# Axial response of a confocal microscope to a plane surface

A confocal microscope in reflection focuses light through an objective, collects the reflected light with the same objective and focuses it onto a point detector. Its **axial response** is the detector signal as a function of the displacement $z$ of a plane surface from focus. We derive this response by following one plane wave through the round trip and then adding all the waves at the detector. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

**P1. Light.** The light is monochromatic and coherent across the pupil, with vacuum wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. The time factor $e^{-i\omega t}$ is omitted. The gap between objective and sample has refractive index 1.

**P2. Coordinates.** The coordinate $\zeta$ runs along the optical axis from the objective towards the sample, with its origin at the focus. The pupil is the back focal plane of the objective. A point in it has polar coordinates $(\rho,\varphi)$ and unit vectors $\mathbf e_\rho=(\cos\varphi,\sin\varphi)$ and $\mathbf e_\varphi=(-\sin\varphi,\cos\varphi)$.

**P3. Objective.** The objective, of focal length $f$, is lossless, axially symmetric and free of aberrations. It converts the light at each pupil point into one plane wave, travelling at an angle $\theta$ to the axis given by the sine condition

$$\rho=f\sin\theta . \tag{1}$$

The optical path from the pupil to the focus is the same for all these waves. The objective turns the electric field vector together with the ray, and it acts in the same way on returning light. It accepts $0\le\theta\le\alpha<\pi/2$, and its numerical aperture is $\mathrm{NA}=\sin\alpha$. This correspondence between pupil points and plane waves is taken to hold at every $z$ considered.

**P4. Surface.** The sample is isotropic and laterally uniform. Its surface is the plane $\zeta=z$, so positive $z$ means farther from the objective. The light is reflected once. The coefficients $r_s(\theta)$ and $r_p(\theta)$ belong to fields perpendicular and parallel to the plane of incidence. Each is defined as the ratio of the reflected to the incident *tangential* electric field at the surface. In this convention they are equal at normal incidence, and both are $-1$ for a perfect conductor.

**P5. Illumination and detection.** The field entering the pupil is $A(\theta)\,\mathbf e_x$, linearly polarized and with an axially symmetric amplitude. The profile $A$ is imposed ahead of the beam splitter, so it acts once. The beam splitter treats all polarizations alike. A lens of small aperture, described by the Fraunhofer integral, focuses the returning pupil field onto a point detector on the axis.

**P6. Uniform weight.** With the surface in focus, equal elements of solid angle in the cone of the objective contribute equal complex amplitudes to the detector field, after averaging over azimuth. Step 4 turns this statement into a condition on $A$.

## Step 1. The phase of one reflected wave

> **Predict.** The surface moves away from the objective by $z$. The wave along the axis gains a round-trip phase $2kz$. Does an oblique wave gain more phase or less?

Take one plane wave of either polarization. Let $\mathbf x$ be the position across the axis and $\mathbf q$ the transverse wave vector, with $|\mathbf q|=k\sin\theta$. A laterally uniform surface preserves $\mathbf q$ and reverses the axial component $k\cos\theta$. The tangential fields of the incident and reflected waves are therefore

$$E_{\rm in}=a\,e^{i(\mathbf q\cdot\mathbf x+k\zeta\cos\theta)},\qquad E_{\rm ref}=b\,e^{i(\mathbf q\cdot\mathbf x-k\zeta\cos\theta)} ,$$

where $a$ and $b$ are the amplitudes referred to the focus. By P4, $E_{\rm ref}=rE_{\rm in}$ at $\zeta=z$, with $r$ standing for $r_s$ or $r_p$. Cancelling the common transverse factor gives

$$b\,e^{-ikz\cos\theta}=r\,a\,e^{ikz\cos\theta},$$

and hence

$$b=r\,a\,e^{2ikz\cos\theta}. \tag{2}$$

The oblique wave gains **less** phase. Geometrically, the surface forms an image of the focus at $\zeta=2z$, and the projection of this displacement on the direction of the wave is $2z\cos\theta$.

## Step 2. The field that returns to the pupil

> **Predict.** Light enters at the pupil point $(\rho,\varphi)$, polarized along $x$. Where does it come back, and is it still polarized along $x$?

The ray leaves the objective in the direction $-\sin\theta\,\mathbf e_\rho+\cos\theta\,\mathbf e_\zeta$. Reflection reverses the axial component and keeps the transverse one. The ray thus crosses the axis and returns at the diametrically opposite point $(\rho,\varphi+\pi)$. We keep the unit vectors of the entry point throughout.

The plane of incidence contains $\mathbf e_\rho$ and the axis, so we split the incoming polarization as

$$\mathbf e_x=\cos\varphi\,\mathbf e_\rho-\sin\varphi\,\mathbf e_\varphi .$$

The azimuthal part is s polarized. It keeps its direction and is multiplied by $r_s$.

The radial part is p polarized. The objective turns $\mathbf e_\rho$ into $\cos\theta\,\mathbf e_\rho+\sin\theta\,\mathbf e_\zeta$. Reflection multiplies the tangential component by $r_p$, and the reflected field must be perpendicular to the reflected ray, so it is $r_p(\cos\theta\,\mathbf e_\rho-\sin\theta\,\mathbf e_\zeta)$. On the way back the objective turns this into $r_p\mathbf e_\rho$.

The objective adds no further amplitude factor. It is lossless, and the light returns through a pupil element of the same area as the one it entered, so the conversion of amplitude on the way in is undone on the way out. Dropping a phase common to all rays and using (2), we find the returning field

$$\mathbf E_{\rm ret}=A\,e^{2ikz\cos\theta}\left(r_p\cos\varphi\,\mathbf e_\rho-r_s\sin\varphi\,\mathbf e_\varphi\right).$$

In Cartesian components this is

$$\mathbf E_{\rm ret}=A\,e^{2ikz\cos\theta}\left[(r_p\cos^2\varphi+r_s\sin^2\varphi)\,\mathbf e_x+(r_p-r_s)\sin\varphi\cos\varphi\,\mathbf e_y\right]. \tag{3}$$

A $y$ component appears when $r_p\ne r_s$, and its sign alternates from one quadrant of the pupil to the next.

## Step 3. Adding the waves at the detector

> **Predict.** Suppose a large detector collected all the light that returns through the pupil. Would its signal have a peak at focus?

It would not. The collected power is proportional to

$$\int|\mathbf E_{\rm ret}|^2\,d^2\rho=\int|A|^2\left(|r_p|^2\cos^2\varphi+|r_s|^2\sin^2\varphi\right)d^2\rho ,$$

and $z$ has dropped out, because it enters (3) through a factor of modulus 1.

The point detector adds the amplitudes before the modulus is taken. For a detector lens of focal length $f_d$, the Fraunhofer integral gives a field at the position $\mathbf x_d$ in its focal plane proportional to

$$\int\mathbf E_{\rm ret}\,e^{-ik\boldsymbol\rho\cdot\mathbf x_d/f_d}\,d^2\rho .$$

On the axis, $\mathbf x_d=0$ and the exponential is 1. Apart from a constant factor, the detected field is

$$\mathbf U(z)=\int_0^{f\sin\alpha}\!\!\int_0^{2\pi}\mathbf E_{\rm ret}\,d\varphi\,\rho\,d\rho . \tag{4}$$

We may integrate over entry points instead of return points, since $\varphi\to\varphi+\pi$ maps the pupil onto itself and preserves area.

Over a full turn, $\cos^2\varphi$ and $\sin^2\varphi$ each integrate to $\pi$, and $\sin\varphi\cos\varphi$ integrates to zero. The $y$ component cancels. The remaining $x$ component is

$$U(z)=2\pi\int_0^{f\sin\alpha}A\,\bar r\,e^{2ikz\cos\theta}\,\rho\,d\rho,\qquad \bar r=\frac{r_s+r_p}{2}. \tag{5}$$

The signal is proportional to $|U|^2$. We normalize it to its value at focus:

$$I(z)=\frac{|U(z)|^2}{|U(0)|^2}.$$

## Step 4. From pupil area to solid angle

> **Predict.** The pupil is lit uniformly and $\bar r$ does not depend on angle. Does every element of solid angle then carry the same weight?

Differentiating (1) gives $d\rho=f\cos\theta\,d\theta$, so that

$$2\pi\rho\,d\rho=f^2\cos\theta\,d\Omega,\qquad d\Omega=2\pi\sin\theta\,d\theta ,$$

where $d\Omega$ is the solid angle of the ring between $\theta$ and $\theta+d\theta$. Equation (5) becomes

$$U(z)=f^2\int W(\theta)\,e^{2ikz\cos\theta}\,d\Omega,\qquad W(\theta)=A(\theta)\,\bar r(\theta)\cos\theta . \tag{6}$$

The function $W$ is the **round-trip amplitude weight per unit solid angle**. The answer to the question is no: constant $A$ and $\bar r$ give $W\propto\cos\theta$, because a given solid angle near the rim occupies less pupil area than the same solid angle near the axis.

Premise P6 says that $W$ equals a nonzero constant $W_0$. It is met by the illumination

$$A(\theta)=\frac{W_0}{\bar r(\theta)\cos\theta},$$

provided that $\bar r$ has no zero in the aperture. For a mirror with constant $\bar r$ this reduces to $A\propto1/\cos\theta$.

Now substitute $u=\cos\theta$, with $du=-\sin\theta\,d\theta$, and write $u_0=\cos\alpha$. Exchanging the limits absorbs the minus sign:

$$U(z)=2\pi f^2\int_{u_0}^{1}W\,e^{2ikzu}\,du . \tag{7}$$

The detected field is thus a Fourier transform of the weight, over axial wavenumbers from $2k\cos\alpha$ to $2k$.

Two properties follow for any real $W$ of one sign. First, $U(-z)=U(z)^*$, so the signal is even in $z$. Second, the triangle inequality for integrals gives $|U(z)|\le|U(0)|$, so the signal is greatest at focus.

## Step 5. The integral for uniform weight

> **Predict.** With constant $W$, equation (7) adds phasors of equal length whose angles are spread evenly over an interval. At what displacement do they first cancel?

The angles run from $2kzu_0$ to $2kz$. The phasors first cancel when they cover one full turn, that is, when $2kz(1-u_0)=2\pi$. We therefore expect the first zero at $z=\lambda/[2(1-u_0)]$.

To obtain the whole curve, put $W=W_0$ in (7) and integrate, for $z\neq0$:

$$U(z)=2\pi f^2W_0\,\frac{e^{2ikz}-e^{2ikzu_0}}{2ikz}.$$

Take out the exponential of the mean of the two phases:

$$e^{2ikz}-e^{2ikzu_0}=e^{ikz(1+u_0)}\left[e^{ikz(1-u_0)}-e^{-ikz(1-u_0)}\right].$$

The bracket equals $2i\sin[kz(1-u_0)]$. Setting $v=kz(1-u_0)$, so that $kz=v/(1-u_0)$, we obtain

$$U(z)=2\pi(1-u_0)\,f^2W_0\;e^{ikz(1+u_0)}\,\frac{\sin v}{v}. \tag{8}$$

As $z\to0$, the ratio $\sin v/v$ tends to 1. The field at focus is then $f^2W_0$ times the solid angle $2\pi(1-u_0)$ of the cone, as (6) requires.

The constant factors cancel in the normalized signal, and the exponential has modulus 1. The axial response is

$$\boxed{\,I(z)=\left(\frac{\sin v}{v}\right)^2,\qquad v=\frac{2\pi z}{\lambda}\,(1-\cos\alpha)\,} \tag{9}$$

Its zeros lie at $v=\pm\pi,\pm2\pi,\dots$ The first on the positive side is

$$z_0=\frac{\lambda}{2(1-\cos\alpha)},$$

in agreement with the phasor argument. The round trip puts a factor of 2 in the phase, but $v$ is *half* of the total phase spread, which is why that factor does not appear in $v$.

## Step 6. The width of the peak

> **Predict.** Is the full width at half maximum larger or smaller than $z_0$? Test the value of (9) at $v=\pi/2$, halfway to the first zero.

At $v=\pi/2$ the signal is $4/\pi^2$, which is below $1/2$. The half-maximum point is therefore closer to focus than $z_0/2$, and the full width is smaller than $z_0$.

To locate that point, first show that it is unique. Define

$$g(v)=\sin v-v\cos v,\qquad\text{so that}\qquad \frac{d}{dv}\frac{\sin v}{v}=-\frac{g(v)}{v^2}.$$

We have $g(0)=0$ and $g'(v)=v\sin v$, which is positive for $0<v<\pi$. Hence $g>0$ on this interval, and $\sin v/v$ falls monotonically from 1 to 0. For $v\ge\pi$ the signal is at most $1/v^2\le1/\pi^2$, so it cannot return to $1/2$.

There is consequently one positive half-maximum point $v_h$. It satisfies

$$\sin v_h=\frac{v_h}{\sqrt2},$$

and numerical solution gives $v_h$ = 1.3916. By (9), the two half-maximum positions are

$$z=\pm\frac{v_h\lambda}{2\pi(1-\cos\alpha)}.$$

Their separation is the full width at half maximum (FWHM):

$$\boxed{\,\Delta z=\frac{v_h}{\pi}\,\frac{\lambda}{1-\cos\alpha}\approx 0.443\,\frac{\lambda}{1-\cos\alpha}\,} \tag{10}$$

Equations (9) and (10) hold under P1–P6 for any aperture angle below $\pi/2$. No expansion in $\theta$ was made.

The same function $g$ locates the first side lobe. Between $\pi$ and $2\pi$ its derivative is negative, and it falls from $\pi$ to $-2\pi$, so it has one zero there. That zero is $v_1$ = 4.493, where the signal is 4.72 % of the peak. Under P6 this height is independent of wavelength and aperture.

## Step 7. The dependence on numerical aperture

> **Predict.** If $1-\cos\alpha$ is replaced by its small-aperture form $\mathrm{NA}^2/2$, does the width come out too large or too small?

Use the identity $(1-\cos\alpha)(1+\cos\alpha)=\sin^2\alpha$ to rewrite (10) as

$$\Delta z=\frac{v_h}{\pi}\,(1+\cos\alpha)\,\frac{\lambda}{\mathrm{NA}^2}. \tag{11}$$

As $\alpha\to0$, the factor $1+\cos\alpha$ tends to 2. This gives the paraxial width

$$\Delta z_{\rm par}=\frac{2v_h}{\pi}\,\frac{\lambda}{\mathrm{NA}^2}\approx 0.886\,\frac{\lambda}{\mathrm{NA}^2}.$$

The ratio of the two widths is $\Delta z_{\rm par}/\Delta z=2/(1+\cos\alpha)$, which exceeds 1 at every nonzero aperture. The paraxial width is too large.

## Step 8. What the uniform weight contributes

> **Predict.** Keep P1–P5, but take a uniformly lit pupil and constant $\bar r$, so that $W\propto u$. Does the signal still vanish at $z_0$?

Centre the integration interval by writing $u=m+ht$, with

$$m=\frac{1+u_0}{2},\qquad h=\frac{1-u_0}{2},\qquad -1\le t\le1 .$$

The phase becomes $2kzu=2kzm+vt$, and (7) gives

$$U\propto e^{2ikzm}\int_{-1}^{1}(m+ht)\,e^{ivt}\,dt .$$

The constant term of the weight picks out the even part of the exponential, $\cos vt$. The linear term picks out the odd part, $i\sin vt$, and is integrated by parts:

$$\int_{-1}^{1}\cos vt\,dt=\frac{2\sin v}{v},\qquad\int_{-1}^{1}t\sin vt\,dt=\frac{2g(v)}{v^2}.$$

One contribution is real and the other imaginary, so their squares add. At focus the integral is $2m$. Dividing by its square and using $h/m=\tan^2(\alpha/2)$, we get

$$I(z)=\left(\frac{\sin v}{v}\right)^2+\tan^4\!\frac{\alpha}{2}\,\left(\frac{g(v)}{v^2}\right)^2. \tag{12}$$

At $v=\pi$ the signal is now $\tan^4(\alpha/2)/\pi^2$ instead of zero: the phasors still cover a full turn, but their lengths are unequal. The added term is positive for $0<v\le v_h$, so the half-maximum points move outward and the peak is wider than (10). As $\alpha\to0$ the added term vanishes and (12) reduces to (9).

## Numerical illustration: a silicon surface

Take $\lambda$ = 405 nm and a dry objective with NA = 0.95. The aperture angle is $\alpha$ = 71.8°, so that $\cos\alpha$ = 0.3122 and $1-\cos\alpha$ = 0.6878.

We represent the silicon by a model half-space without absorption, with an assumed real refractive index $N$ = 5.5. Every number below that depends on $N$ belongs to this model.

**The reflection coefficient.** In the convention of P4, the Fresnel formulas are

$$r_s=\frac{u-w}{u+w},\qquad r_p=\frac{w-N^2u}{w+N^2u},\qquad w=\sqrt{N^2-1+u^2}. \tag{13}$$

Over a common denominator, the numerator of $r_s+r_p$ is

$$(u-w)(w+N^2u)+(w-N^2u)(u+w)=2uw(1-N^2).$$

The mean coefficient is therefore

$$\bar r=-\frac{(N^2-1)\,u\,w}{(u+w)(w+N^2u)}. \tag{14}$$

It is real and negative throughout the aperture, so the illumination required by P6 exists. Its value is −0.692 on the axis and −0.581 at the rim. Uniform weight thus requires an incident amplitude 3.82 times as large at the rim as at the centre.

**The response with uniform weight.** With this illumination, (10) gives

$$\Delta z\approx 261\ \text{nm}.$$

The first zeros lie 294 nm on either side of focus, and the first side lobes peak at a distance of 421 nm. These values do not depend on $N$, whose effect the illumination has compensated. The paraxial formula gives 398 nm, too large by a factor of 1.52.

> **Predict.** From the axis to the rim, $\cos\theta$ falls to 31.2 % of its axial value and $|\bar r|$ to 83.9 %. Which factor widens the peak more if the illumination leaves it uncompensated?

The illumination $A\propto1/\cos\theta$ leaves $W\propto\bar r$. The illumination $A\propto1/\bar r$ leaves $W\propto\cos\theta$, for which (12) applies. A uniformly lit pupil leaves both factors. For the two weights that contain $\bar r$, we insert (14) in (7) and integrate numerically. Each weight is real and of one sign, so by Step 4 the peak is centred on focus, and its FWHM is twice the smallest positive $z$ at which $I=1/2$.

| Illumination $A$ | Weight $W$ | FWHM (nm) | Signal at $z_0$ (% of peak) |
|---|---|---|---|
| $\propto1/(\bar r\cos\theta)$ | constant | 261 | 0 |
| $\propto1/\cos\theta$ | $\propto\bar r$ | 263 | 0.059 |
| $\propto1/\bar r$ | $\propto\cos\theta$ | 276 | 2.8 |
| constant | $\propto\bar r\cos\theta$ | 280 | 3.4 |

The factor $\cos\theta$ has the larger effect. Relative to the uniform-weight width of 261 nm, the angular dependence of the model's reflection coefficient widens the peak by 0.94 %, the factor $\cos\theta$ by 5.7 %, and the two together by 7.4 %.

The four responses fall into two pairs, according to whether the weight contains $\cos\theta$. The figure shows the positive half of the even function $I(z)$ for $\lambda$ = 405 nm, NA = 0.95 and the model index $N$ = 5.5. The curve for $W\propto\bar r$ nearly coincides with the uniform-weight result (9), while the two curves with $\cos\theta$ cross half maximum farther from focus and replace the zero at $z_0$ by a shallow minimum.

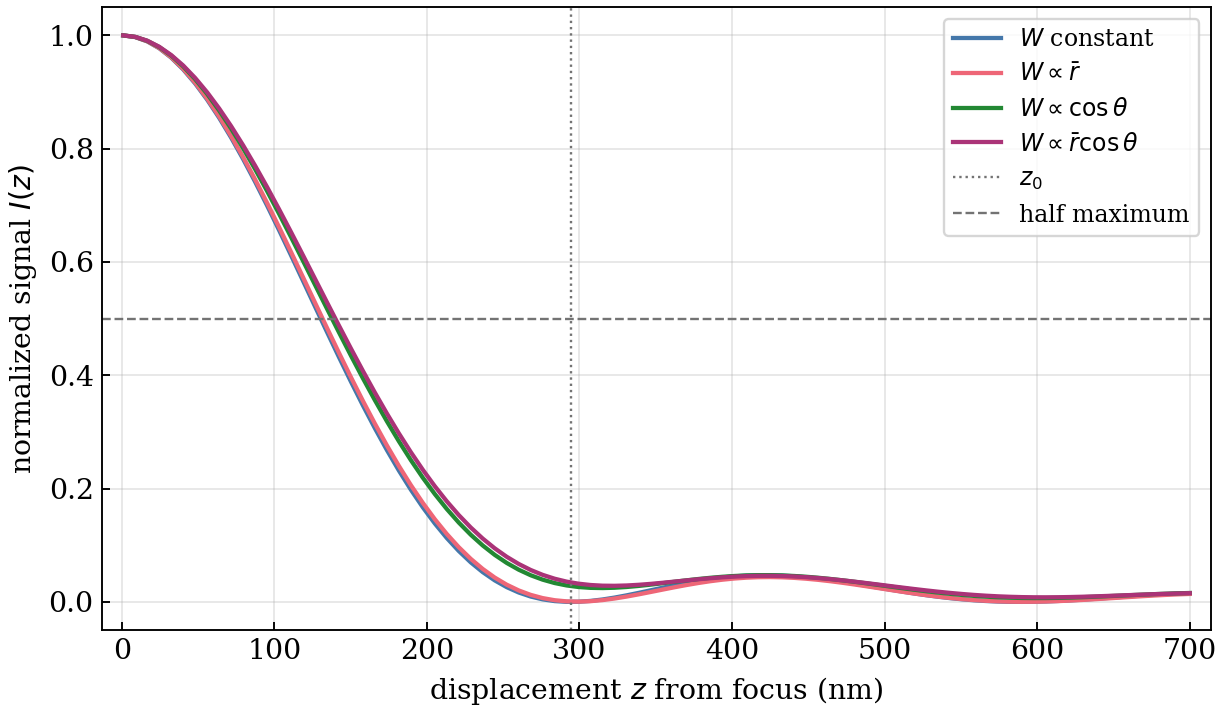

